# Baseline error and the usable range of a Matano inversion

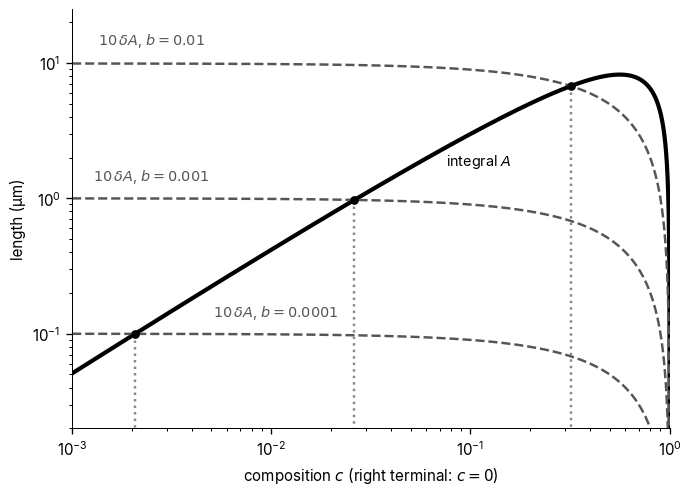

Matano inversion obtains a diffusivity from one measured composition profile through $D=A/(2ts)$. Here $t$ is the annealing time, $s$ the magnitude of the profile's slope, and

$$A=xc+\int_x^\infty c\,dx',$$

with $x$ measured from the Matano plane. The solid curve is $A$ for a computed model couple whose $D$ rises from 0.01 to 0.04 μm²/s between $c=0$ and $c=1$.

Suppose the composition adopted for the right terminal is too low by $b$, while the slope is correct. With the plane refitted by mass balance, the integral is too large by

$$\delta A=\frac{bL(1-c)}{1+b},$$

where $L=100$ μm is the distance from the true plane to the right edge of the data. Since $\delta D/D=\delta A/A$, each black dot marks a 10 % error in $D$. To its left, the error is larger.

Near the right terminal, $\delta A\approx bL$ and $A\approx xc$. For a tolerated relative error $\eta$, the limiting composition is therefore

$$c^*\approx\frac{L}{x}\,\frac{b}{\eta}.$$

Compare the lower two dots. They lie almost one decade apart in height, but their dotted lines are about 1.1 decades apart. The ratio $A/c$ is thus larger at the lower dot, by a factor of about $10^{0.1}\approx1.3$: the more dilute point lies farther from the plane. A tenfold better baseline here extends the usable range by slightly more than tenfold.

The law also converts one tolerance into another. For $b=0.0001$ and a 1 % tolerance, the condition is $A=100\,\delta A$, or about 1 μm. This is the level of the middle dashed curve, so its dot already gives the answer. Read $c^*$ there, and compare it with the 10 % limit for the same $b$.

**Try it.** Your baseline is uncertain by $b=0.0003$, and you accept 10 %. Find the required level of $A$, follow it to the solid curve and read $c^*$. You should obtain about 0.007.